# What threshold must a charge-trap cell have to serve as drain select gate?

**Question.** In my model of a three-dimensional NAND array, the transistor next to the bit line is built exactly like the memory cells. I want to program this charge-trap cell once and then use it as the drain select gate. During a program pulse its gate is at 3 V. The bit line is at 0 V for a string to be programmed and at 2.4 V for an inhibited string, whose floating channel is boosted to 8 V. The boosted channel may lose at most 0.5 V in 10 µs. For the string to be programmed, I want the select gate driven at least 0.5 V above threshold. Which thresholds are allowed, and how do I place the cell among them?

---

**Answer.** The threshold has a lower limit set by leakage from the inhibited string and an upper limit set by conduction in the programmed string. The problems below derive both limits, then place the cell between them.

**Conventions.** The transistor is n-channel. Node potentials are measured from ground, and $V_T(V_{src})$ is the gate-to-source threshold at source potential $V_{src}$, taken at vanishing drain-to-source voltage. The symbols $V_{sg}$, $V_b$ and $V_{ch}$ denote the select-gate voltage, the inhibit bit-line voltage and the initial boosted potential. The allowed loss is $d$, the time is $t$ and the drive margin is $V_m$.

**Device model.** Below threshold the current changes by one decade per swing $S$ of gate voltage and equals $I_0$ at threshold. A drain-to-source voltage $V_{ds}$ lowers the threshold by $sV_{ds}$. Apart from this barrier lowering, the current is taken as independent of $V_{ds}$. The floating channel has a constant capacitance $C$, the other electrodes stay at fixed potentials during $t$, and the select transistor is the sole leakage path.

The assumed parameters are $S=$ 0.2 V per decade, $s=$ 0.05, $I_0=$ 100 nA and $C=$ 10 fF.

## Problem 1: The leakage current

Find the current from an inhibited channel at potential $V>V_b$ into the bit line. Evaluate it at the start of the pulse for a trial threshold $V_T(V_b)=$ 1 V.

**Solution.** In an n-channel transistor the terminal at the lower potential is the source. Here that is the bit line, so

$$V_{gs}=V_{sg}-V_b,\qquad V_{ds}=V-V_b .$$

The threshold lowered by the drain is $V_T(V_b)-s(V-V_b)$. The current is therefore

$$I(V)=I_0\,10^{\,[V_{sg}-V_b-V_T(V_b)+s(V-V_b)]/S}.$$

At $V=V_{ch}$ the trial threshold gives 25.1 nA.

## Problem 2: The boost lost in a given time

Let $u=V_{ch}-V$ be the loss and $I_i=I(V_{ch})$ the initial current. Find $u(t)$, and evaluate it for the trial threshold.

**Solution.** As the channel potential falls, so does the barrier lowering. From Problem 1,

$$I=I_i e^{-au},\qquad a=\frac{s\ln 10}{S}.$$

Charge conservation gives $C\,du/dt=I_i e^{-au}$. Separating the variables and integrating from $u=0$ at time zero,

$$\int_0^u e^{au'}\,du'=\frac{e^{au}-1}{a}=\frac{I_i t}{C},$$

and hence

$$u(t)=\frac1a\ln\!\left(1+\frac{aI_i t}{C}\right).$$

For the trial threshold the loss after 10 µs is 4.76 V. This exceeds the allowed 0.5 V, so the trial threshold is too low.

## Problem 3: The lower limit

Find the smallest $V_T(V_b)$ that keeps the loss within $d$. Then find a simpler condition that is sufficient.

**Solution.** The function $(e^{au}-1)/a$ increases with $u$. The requirement $u(t)\le d$ is therefore equivalent to

$$\frac{I_i t}{C}\le d^*,\qquad d^*=\frac{e^{ad}-1}{a}.$$

Inserting $I_i$ from Problem 1 and taking the logarithm to base ten,

$$\boxed{V_T(V_b)\ \ge\ V_{sg}-V_b+s(V_{ch}-V_b)+S\log_{10}\frac{I_0t}{C\,d^*}}$$

The first two terms are the gate-to-source voltage. The third restores what barrier lowering takes away. The last holds the current far enough below $I_0$.

Because $e^{ad}>1+ad$ for $ad>0$, we have $d^*>d$. Writing $d$ in place of $d^*$ raises the limit by $S\log_{10}(d^*/d)$ and gives the sufficient condition

$$V_T(V_b)\ge V_{sg}-V_b+s(V_{ch}-V_b)+S\log_{10}\frac{I_0t}{C\,d}.$$

This form treats the leakage as if it kept its initial value. In the limit $s\to0$ the current is constant, $d^*\to d$, and the two conditions coincide.

With the stated values, the first condition requires 1.327 V and the simpler one 1.340 V. A transistor exactly at the simpler limit loses 0.439 V, which is less than the allowed 0.5 V.

## Problem 4: The upper limit and the width of the window

The bit line of the string to be programmed is at 0 V. Find the upper limit on the threshold, and express both limits through $V_T(0)$.

**Solution.** The source is now at 0 V, so the gate-to-source voltage is $V_{sg}$. The required drive $V_{sg}-V_T(0)\ge V_m$ gives

$$\boxed{V_T(0)\le V_{sg}-V_m}$$

The two limits refer to different source potentials. Define the threshold shift due to source bias as

$$B=V_T(V_b)-V_T(0).$$

Subtracting $B$ from the lower limit puts both on the same axis:

$$V_{sg}-V_b-B+s(V_{ch}-V_b)+S\log_{10}\frac{I_0t}{Cd^*}\ \le\ V_T(0)\ \le\ V_{sg}-V_m .$$

The width of this window is

$$W=V_b+B-s(V_{ch}-V_b)-S\log_{10}\frac{I_0t}{Cd^*}-V_m .$$

A suitable threshold exists if and only if $W\ge0$. At fixed $V_b$, $V_{ch}$ and $B$, the select-gate voltage cancels from $W$. Changing $V_{sg}$ then moves the window without widening it.

## Problem 5: The window of the charge-trap select gate

Model the cell as a gate-all-around transistor with a floating body. Its current depends on the potentials of gate, source and drain alone, at fixed trapped charge. Find $B$ and the window.

**Solution.** Adding the same constant to all three potentials leaves every potential difference unchanged, and therefore the current too. The gate-to-source threshold cannot depend on the source potential by itself, so

$$V_T(V_b)=V_T(0)\equiv V_T,\qquad B=0.$$

The window for this model is:

| Quantity | Value (V) |
|---|---|
| Lower limit $V_L$ | 1.33 |
| Upper limit $V_H$ | 2.50 |
| Width $W$ | 1.17 |

## Problem 6: Programming the cell into the window

The cell starts below the verify level $V_v$. Each program pulse raises its threshold by at most $\Delta=$ 0.3 V, and programming stops at the first reading at or above $V_v$. Assume that charge loss later lowers the threshold by at most $L=$ 0.2 V and that disturbance raises it by at most $G=$ 0.1 V. Choose $V_v$, and find the smallest inhibit bit-line voltage that leaves room for these shifts.

**Solution.** The last reading before the final pulse was below $V_v$. Directly after programming, therefore,

$$V_v\le V_T<V_v+\Delta .$$

The later shifts widen this range to $V_v-L$ at the bottom and $V_v+\Delta+G$ at the top. Both ends stay inside the window if

$$V_L+L\le V_v\le V_H-\Delta-G .$$

The verify level may thus lie between 1.53 V and 2.10 V. The midpoint, $V_v=$ 1.81 V, leaves equal spare margins of 0.29 V at the two ends.

Such a level exists if $W\ge\Delta+L+G$. With $B=0$ and $V_{ch}$ held fixed, solving this for the bit-line voltage gives

$$V_b\ge\frac{sV_{ch}+S\log_{10}[I_0t/(Cd^*)]+V_m+\Delta+L+G}{1+s}.$$

The result is 1.85 V, and the chosen 2.4 V satisfies it.

The inhibit bit-line voltage $V_b$ is varied in the plot, which shows the window limits and the range of verify levels for $V_{sg}=$ 3 V, $V_{ch}=$ 8 V and $B=0$, with the other parameters as above. Raising $V_b$ lowers $V_L$ and the lowest usable $V_v$, while $V_H$ and the highest usable $V_v$ stay fixed. The two verify-level lines cross at 1.85 V, and to the right of this crossing the gap between them is the room for choosing $V_v$.

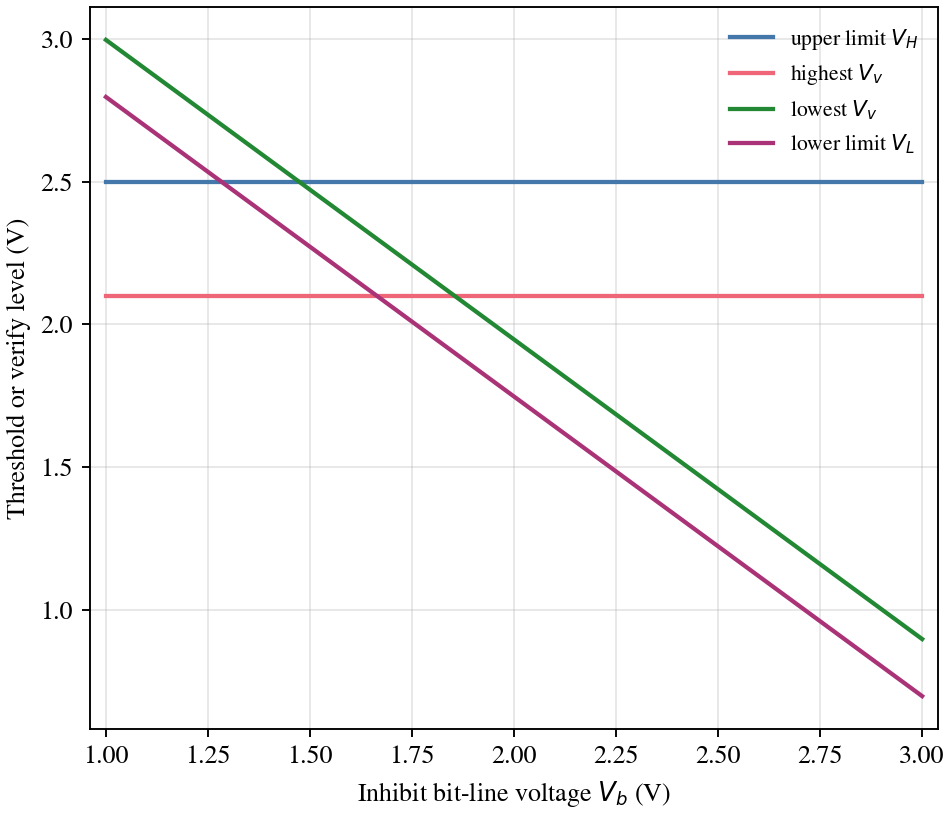

## Problem 7: The trapped charge behind the threshold

Assume that the cell without trapped charge has threshold $V_n=$ 0.2 V. Model the stored electrons as a uniform cylindrical sheet of radius $r_t=$ 50 nm (assumed) inside a gate of inner radius $r_g=$ 57 nm (assumed) and length $\ell=$ 30 nm (assumed). The dielectric between them has an assumed relative permittivity $\kappa=$ 4, and the field is purely radial. How many electrons place the threshold at $V_v$, and how many may leave before it reaches $V_L$?

**Solution.** At threshold the channel charge, and hence the field inside the sheet, is the same with and without the $N$ trapped electrons. By Gauss's law the electrons change the radial field outside the sheet by

$$\delta E(r)=-\frac{qN}{2\pi\kappa\varepsilon_0\ell r},$$

where $q$ is the elementary charge. The gate voltage must rise by

$$V_T-V_n=-\int_{r_t}^{r_g}\delta E\,dr=\frac{qN}{2\pi\kappa\varepsilon_0\ell}\ln\frac{r_g}{r_t}.$$

Solving for the number of electrons,

$$N=\frac{2\pi\kappa\varepsilon_0\ell\,(V_T-V_n)}{q\ln(r_g/r_t)}.$$

At the verify level this gives 513 electrons as a mean number. In the absence of other shifts, a cell starting at $V_v$ reaches the lower limit after losing 155 of them, or 30.1 percent. Beyond that loss, the inhibited channel loses more than the allowed 0.5 V during the pulse.

The uncharged cell lies below $V_L$, so in this model it is the trapped charge that turns the memory cell into a usable select gate.